# Grid spacing and the size of an atomic core

To integrate an electron density on a uniform cubic grid, add its values at the grid points and multiply by $h^3$, where $h$ is the spacing. Two things affect the result: how fine the grid is, and where the nucleus happens to sit in it. How much does each matter?

Take one electron in the nonrelativistic 1s state of a point nucleus with charge $Z$. In atomic units its density is $n(r)=(Z^3/\pi)\,e^{-2Zr}$. The only length in it is $1/Z$, so the relative error of the summed charge depends on the spacing through the product $Zh$ alone.

Begin with position. In panel (a) the spacing is fixed while the nucleus travels from one grid point to another. The length of each path tells you which curve belongs to the cube edge and which to the two diagonals. Two of the curves cross zero: at those positions the sum is right by cancellation, although the grid is no finer there. The deepest minimum, halfway along A, is the centre of a cube.

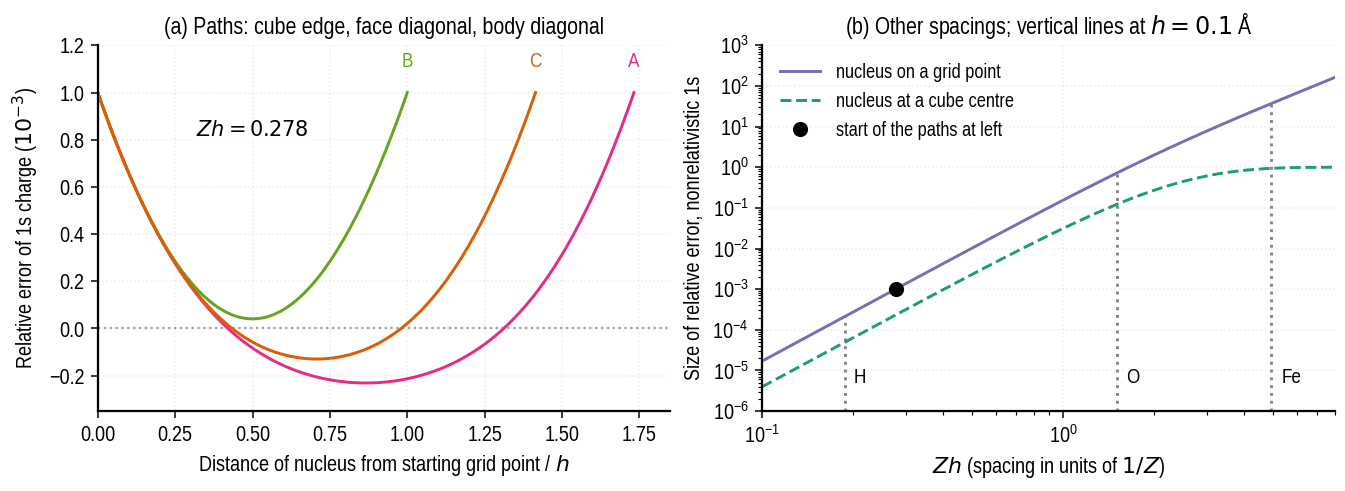

Panel (b) follows the two extreme positions to other spacings: the grid point, where the sum is largest, and the cube centre, where it is smallest. On the left the curves run parallel. Now follow the solid curve from $Zh=0.1$ to $Zh=1$ and count the decades it climbs. That count is the power of $h$ in the error. The errors at the two positions have opposite signs, so moving the nucleus can change the sum by at most their two sizes added together. This total shrinks with the same power of $h$. At $Zh=0.1$ it is only about $2\times10^{-5}$ of the charge: a fine grid makes position negligible.

On the right the curves separate, and position decides everything. When $Zh$ is large, a nucleus on a grid point gives a sum with essentially one term,

$$h^3n(0)=\frac{(Zh)^3}{\pi}.$$

Put in $Zh=4.9$, subtract the true charge of 1, and compare with the top of the Fe line. With the nucleus at a cube centre, every grid point lies outside the dense core. The sum then finds almost no charge, and the size of the error levels off at 1. Relativity raises iron's 1s density at the nucleus by about a quarter, which does not rescue this grid.

The three vertical lines all stand for the same grid, $h=0.1$ Å:

- **Hydrogen:** the error is below one part in a thousand wherever the nucleus sits.
- **Oxygen:** the summed 1s charge ranges from about 0.9 to 1.7 as the atom moves.
- **Iron:** the sum has lost all connection with the charge.

To bring oxygen down to the black dot, $Zh$ must fall from 1.5 to 0.28, which means a spacing of about 0.02 Å. A spacing in ångströms is therefore neither fine nor coarse until it has been multiplied by $Z$.